# Free energy along a renormalisation trajectory and the amplitude of the logarithm

## Premises and result

**On the recursion.** Let $f=N^{-1}\ln Z$ for $N$ sites in $d$ dimensions, so that the free energy per site is $-k_BTf$. A step with length factor $b>1$ replaces the coupling $K$ by $R(K)$ and splits off a term $g(K)$ per site:

$$f(K)=g(K)+w\,f(R(K)),\qquad w=b^{-d}.\tag{1}$$

Write $K_0=K$ and $K_{n+1}=R(K_n)$; primes denote derivatives. Take $R$ and $g$ analytic on an interval that $R$ maps into itself, with $R$ increasing and with a fixed point $K^*$ where $\lambda=R'(K^*)=b^{y_t}>1$. Abbreviate

$$L=\ln\lambda=y_t\ln b,\qquad a=d/y_t,\qquad\text{so that}\quad w=\lambda^{-a}.$$

**On the variable $t$.** By Koenigs' linearisation theorem there is an analytic function $\kappa(t)=K^*+t+\kappa_2t^2+\dots$ with $R(\kappa(t))=\kappa(\lambda t)$, and this relation extends it to all real $t$. The nonlinear scaling field $t$ is defined by $K=\kappa(t)$. With $F(t)=f(\kappa(t))$ and $G(t)=g(\kappa(t))=\sum_kg_kt^k$, equation (1) reads

$$F(t)=G(t)+\lambda^{-a}F(\lambda t).\tag{2}$$

**On the boundary condition.** Assume that $|F|$ and $|G|$ are bounded by $C(1+|t|^p)$ with $0\le p<a$. The difference of two solutions with such a bound obeys $\Delta(t)=\lambda^{-Ma}\Delta(\lambda^Mt)$, which tends to zero as $M\to\infty$. The bound therefore selects one solution.

**On the statement.** That solution is

$$f(K)=\sum_{n=0}^\infty b^{-nd}g(K_n).\tag{3}$$

For small $|t|$ and non-integer $a$,

$$F(t)=\sum_{k\ge0}\frac{g_kt^k}{1-\lambda^{k-a}}+|t|^aA_\pm(\ln|t|).\tag{4}$$

For integer $a=m$,

$$F(t)=\sum_{k\ne m}\frac{g_kt^k}{1-\lambda^{k-m}}-\frac{g_m}{y_t\ln b}\,t^m\ln|t|+|t|^mB_\pm(\ln|t|).\tag{5}$$

Here $\pm$ is the sign of $t$, and $A_\pm$ and $B_\pm$ have period $L$.

**On the low powers.** Set

$$P(t)=\sum_{k<a}g_kt^k,\qquad \Pi(t)=\sum_{k<a}\frac{g_kt^k}{1-\lambda^{k-a}},\qquad H=G-P.$$

With $\lceil a\rceil$ the smallest integer not below $a$, the function $H$ is $O(|t|^{\lceil a\rceil})$ at small $|t|$. At large $|t|$ it is $O(|t|^q)$, where $q=\max(p,\lceil a\rceil-1)<a$.

## First derivation: completing the sum

**On iterating.** After $M$ steps, (1) gives

$$f(K)=\sum_{n=0}^{M-1}w^ng(K_n)+w^Mf(K_M).$$

The last term is $O(\lambda^{M(p-a)})$ and vanishes in the limit, which proves (3). In the scaling field, $F(t)=\sum_{n\ge0}\lambda^{-na}G(\lambda^nt)$.

**On summing power by power.** The power $t^k$ produces a geometric series of ratio $\lambda^{k-a}$, which converges for $k<a$. Thus $P$ sums to $\Pi$, and $H$ has to be summed as a whole.

**On the origin of the period.** Let $a$ be non-integer. Add and subtract the terms with $n<0$, which follow the trajectory backwards into the fixed point. With $u=\ln|t|$,

$$\sum_{n=-\infty}^{\infty}\lambda^{-na}H(\lambda^nt)=|t|^aA_\pm(u),\qquad A_\pm(u)=\sum_{n=-\infty}^{\infty}e^{-a(u+nL)}H(\pm e^{u+nL}).\tag{6}$$

The sum converges at $n\to\infty$ because $q<a$, and at $n\to-\infty$ because $\lceil a\rceil>a$. Replacing $u$ by $u+L$ relabels $n$, so $A_\pm$ has period $L$.

**On the subtracted terms.** For $t$ inside the radius of convergence of $G$, all backward points lie inside it too, and the double series converges absolutely:

$$-\sum_{n\ge1}\lambda^{na}H(\lambda^{-n}t)=-\sum_{k>a}g_kt^k\frac{\lambda^{a-k}}{1-\lambda^{a-k}}=\sum_{k>a}\frac{g_kt^k}{1-\lambda^{k-a}}.$$

Adding this to $\Pi$ and (6) gives (4).

**On the integer case.** For $a=m$, the term $g_mt^m$ contributes equally at every backward step, and (6) diverges unless $g_m=0$. Write $H=\tilde H+g_mt^m\chi(t)$, with $\chi=1$ for $|t|<1$ and $\chi=0$ otherwise. Then $\tilde H$ is $O(|t|^{m+1})$ at small $|t|$ and equals $H$ at large $|t|$. The two preceding comments apply to $\tilde H$ and give the powers $k>m$ together with $|t|^m$ times a periodic function.

The remaining piece counts the steps spent in $|t|<1$. For $u<0$,

$$\sum_{n\ge0}g_mt^m\chi(\lambda^nt)=g_mt^m\left\lceil-\frac uL\right\rceil=-\frac{g_m}{L}t^mu+g_mt^m\left(\left\lceil-\frac uL\right\rceil+\frac uL\right).$$

The last bracket has period $L$ and joins $B_\pm$. This proves (5): the logarithm is the number of steps needed to leave the fixed point, each worth $g_mt^m$.

## Second derivation: poles of a Mellin transform

**On the transform.** Start again from (2). Put $t=\sigma x$ with $\sigma=\pm1$ and $x>0$, and define

$$\hat H_\sigma(s)=\int_0^\infty x^{-s-1}H(\sigma x)\,dx,\qquad q<\operatorname{Re}s<\lceil a\rceil.$$

Split the integral at a point $x_0$ inside the radius of convergence of $G$:

$$\hat H_\sigma(s)=\sum_{k\ge a}\frac{g_k\sigma^kx_0^{k-s}}{k-s}+\int_{x_0}^\infty x^{-s-1}H(\sigma x)\,dx.\tag{7}$$

This continues $\hat H_\sigma$ to $\operatorname{Re}s>q$, with simple poles at the integers $k\ge a$ and residues $-g_k\sigma^k$.

**On its decay.** Assume in addition that $tG'$ and $t^2G''$ are $O(|t|^p)$ at large $|t|$. Two integrations by parts show that $s^2\hat H_\sigma$ is the transform of $(x\,d/dx)^2H(\sigma x)$. Split as in (7), that transform is bounded at large $|\operatorname{Im}s|$. Hence $\hat H_\sigma=O(|s|^{-2})$ in vertical strips.

**On solving without iterating.** The dilation $x\to\lambda x$ multiplies $x^s$ by $\lambda^s$. For $q<c<a$, define

$$\Phi(x)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{\hat H_\sigma(s)\,x^s}{1-\lambda^{s-a}}\,ds.\tag{8}$$

Mellin inversion gives $\Phi(x)-\lambda^{-a}\Phi(\lambda x)=H(\sigma x)$, and substitution gives $\Pi(t)-\lambda^{-a}\Pi(\lambda t)=P(t)$. Thus $\Pi+\Phi$ solves (2). Since $|\Phi|\le Cx^c$ with $c<a$, uniqueness implies $F=\Pi+\Phi$.

On the contour $|\lambda^{s-a}|<1$. Expanding the denominators of (8) and of $\Pi$ as geometric series, and inverting term by term, gives (3).

**On moving the contour.** Shift the line to the right, to a half-integer $\operatorname{Re}s=c_1>a$. Close it along $\operatorname{Im}s=\pm(2j+1)\pi/L$ with integer $j$. There $|1-\lambda^{s-a}|\ge1$, so these segments drop out as $j\to\infty$. By the splitting (7), the shifted line contributes $O((x/x_0)^{c_1})$, which vanishes as $c_1\to\infty$ for $x<x_0$. The contour runs clockwise, so $\Phi$ is minus the sum of the residues.

**On the two families of poles.** For non-integer $a$, each pole $s=k$ contributes $g_kt^k/(1-\lambda^{k-a})$. The denominator vanishes at $s_j=a+2\pi ij/L$ for every integer $j$, with slope $-L$. These poles contribute $x^aA_\sigma(\ln x)$, where

$$A_\sigma(u)=\frac1L\sum_{j=-\infty}^{\infty}\hat H_\sigma(s_j)\,e^{2\pi iju/L}.\tag{9}$$

This Fourier series has period $L$, and (4) follows.

**On the collision of two poles.** For $a=m$, the pole $s_0$ coincides with the pole $k=m$. Put $\epsilon=s-m$ and $\gamma=g_m\sigma^m$, and let $h$ be the constant term of the Laurent series of $\hat H_\sigma$:

$$\hat H_\sigma=-\frac\gamma\epsilon+h+\dots,\qquad\frac1{1-e^{L\epsilon}}=-\frac1{L\epsilon}+\frac12+\dots,\qquad x^s=x^m(1+\epsilon\ln x+\dots).$$

Minus the residue of the product is

$$x^m\left(-\frac\gamma L\ln x+\frac\gamma2+\frac hL\right).$$

Since $\gamma x^m=g_mt^m$, the first term is the logarithm of (5). The other two form the mean of $B_\sigma$, and the poles with $j\ne0$ supply its harmonics.

## What each route assumes

**On the shared premises.** Both routes use a single coupling, a fixed $b$, analytic $R$ and $g$, a multiplier $\lambda>1$, and the growth bound with $p<a$. Without that bound, any term $|t|^a$ times a function of period $L$ in $\ln|t|$ could be added to a solution of (2).

**On the first route.** It needs absolute convergence of its series, which the shared premises provide, and no bound on derivatives. The cut at $|t|=1$ is a convention: moving it shifts the step count by a periodic function, and the sum over $\tilde H$ compensates.

**On the second route.** It needs the further bounds on $tG'$ and $t^2G''$, which justify Mellin inversion and the contour shift. It yields the Fourier coefficients (9) of the function that (6) gives as a sum.

**On what is local.** The periodic amplitudes involve $G$ along the whole trajectory. The coefficient $-g_m/L$ is fixed by the derivatives of $R$ and $g$ at $K^*$ up to order $m$. It is the same on both sides of the transition, and the logarithm is absent if $g_m=0$.

## The Niemeijer–van Leeuwen recursion

**On the model.** Take Ising spins on a triangular lattice with bond energy $-JS_iS_j$ and $K=J/k_BT>0$. Group them into triangles with a majority rule, so that $d=2$, $b=\sqrt3$ and $w=1/3$. At fixed cell spin, one state has weight $e^{3K}$ and three have weight $e^{-K}$. Let $\mu$ be the mean of a spin along its cell spin. Two bonds join neighbouring cells, and keeping the first cumulant of these bonds defines the model:

$$g=\tfrac13\ln\left(e^{3K}+3e^{-K}\right),\qquad\mu=\frac{e^{4K}+1}{e^{4K}+3},\qquad R=2\mu^2K.$$

The condition $2\mu^2=1$ gives $K^*=\tfrac14\ln(1+2\sqrt2)$ = 0.3356. There $\lambda$ = 1.624, $y_t$ = 0.8822 and $a$ = 2.267. Since $R(K)/K\le2$ and $g\le K+\tfrac13\ln4$, the growth bound on $G$ holds with $\lambda^p=2<3=\lambda^a$.

**On the energy.** The model's energy per spin is $U=-Jf'(K)$, and the chain rule applied to (3) gives

$$f'(K)=\sum_{n\ge0}w^ng'(K_n)\prod_{i=0}^{n-1}R'(K_i),\qquad g'=\frac{e^{4K}-1}{e^{4K}+3}.\tag{10}$$

Along a trajectory, $wR'$ tends to $w/2$ below $K^*$ and to $2w$ above it. For $2w<1$ the series therefore converges uniformly near each $K\ne K^*$, which justifies the differentiation. Its limits are $f'=0$ at $K\to0$ and $f'=1/(1-2w)$ at $K\to\infty$, so that $U\to-3J$ in the latter limit.

The table sums the first $M$ = 12 terms and closes the remainder with the appropriate limit for $f'(K_M)$. At $K^*$ the series is geometric, with sum $g_1/(1-w\lambda)$, where $g_1=g'(K^*)$.

| $K/K^*$ | $K$ | $U/J$ |
|---|---|---|
| 0.5 | 0.1678 | −0.2439 |
| 0.9 | 0.3021 | −0.6496 |
| 1 | 0.3356 | −0.9028 |
| 1.1 | 0.3692 | −1.702 |
| 1.5 | 0.5034 | −3.165 |

The last entry lies below $-3J$, the ground-state energy per spin of the Ising lattice with three bonds per site. It is therefore unphysical, an artefact of keeping the first cumulant alone.

**On the coefficient $g_2$.** The $t^2$ terms of $R(\kappa(t))=\kappa(\lambda t)$ and of $G$ give

$$\kappa_2=\frac{R''(K^*)}{2\lambda(\lambda-1)},\qquad g_2=\tfrac12g''(K^*)+\kappa_2g_1.$$

Their values are $\kappa_2$ = 1.972 and $g_2$ = 1.474. Because $2<a<3$, equation (4) gives a finite second derivative,

$$f''(K^*)=\frac{2g_2}{1-w\lambda^2}-\frac{2\kappa_2g_1}{1-w\lambda},$$

equal to 20.72.

**On reading off the power.** For small $\delta>0$, (4) makes the residual $\rho(\delta)=f'(K^*+\delta)-f'(K^*)-f''(K^*)\delta$ equal to $\delta^{a-1}$ times a periodic function of $\ln\delta$, up to $O(\delta^2)$. Choose $\delta_1$ = 10⁻⁵ and $\delta_2=\delta_1/\lambda^5$, five periods apart, so that the periodic factor cancels in the ratio. Summing 32 terms of (10), closed as before, gives $1+\ln[\rho(\delta_1)/\rho(\delta_2)]/(5L)$ = 2.267, to be compared with $a$ = 2.267.

**On reading off the logarithm.** Keep $R$ and $g$, but replace the weight by the assumed value $w=\lambda^{-2}$ = 0.3794. This defines a second model, with $a=m=2$ and still $2w<1$. By (5),

$$Q(\delta)=\frac{f'(K^*+\delta)-f'(K^*)}{2\delta}=-\frac{g_2}{L}\ln\delta+\text{periodic}+O(\delta\ln\delta).$$

The same two trajectories give $[Q(\delta_1)-Q(\delta_2)]/(5L)$ = −3.042, while the formula gives $-g_2/L$ = −3.041. Expanding $g$ in $K-K^*$ in place of $t$ would drop the term $\kappa_2g_1$ and give −1.355. The amplitude of the logarithm thus requires the coefficient in the nonlinear scaling field.

The plot below shows $Q(\delta)$ for $w=\lambda^{-2}$, summed from (10) at every fourth step of the two trajectories, together with two straight lines in $\ln\delta$ drawn through $Q(\delta_1)$. At small $\delta$ the points follow the line of slope $-g_2/L$ = −3.041 over several decades. The line of slope −1.355, from the expansion in $K-K^*$, is less than half as steep and misses them.

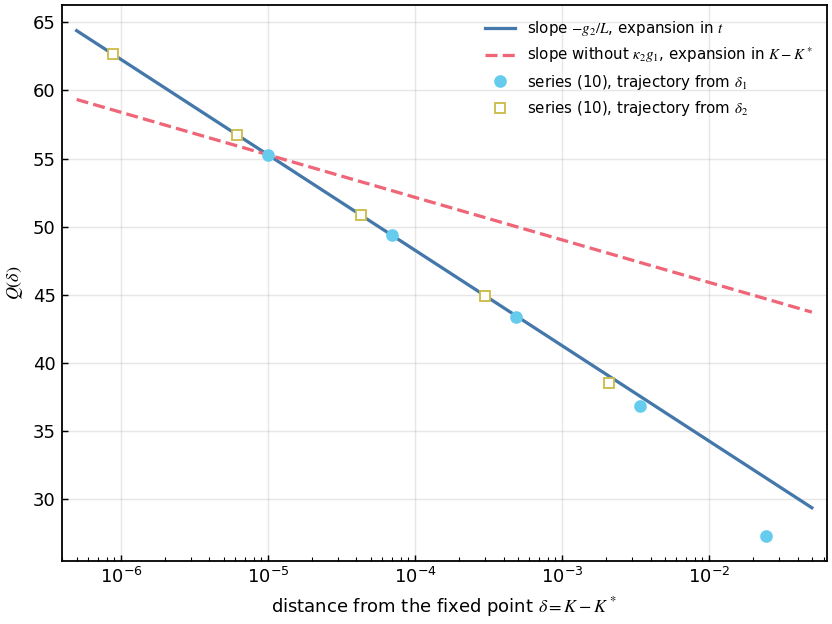

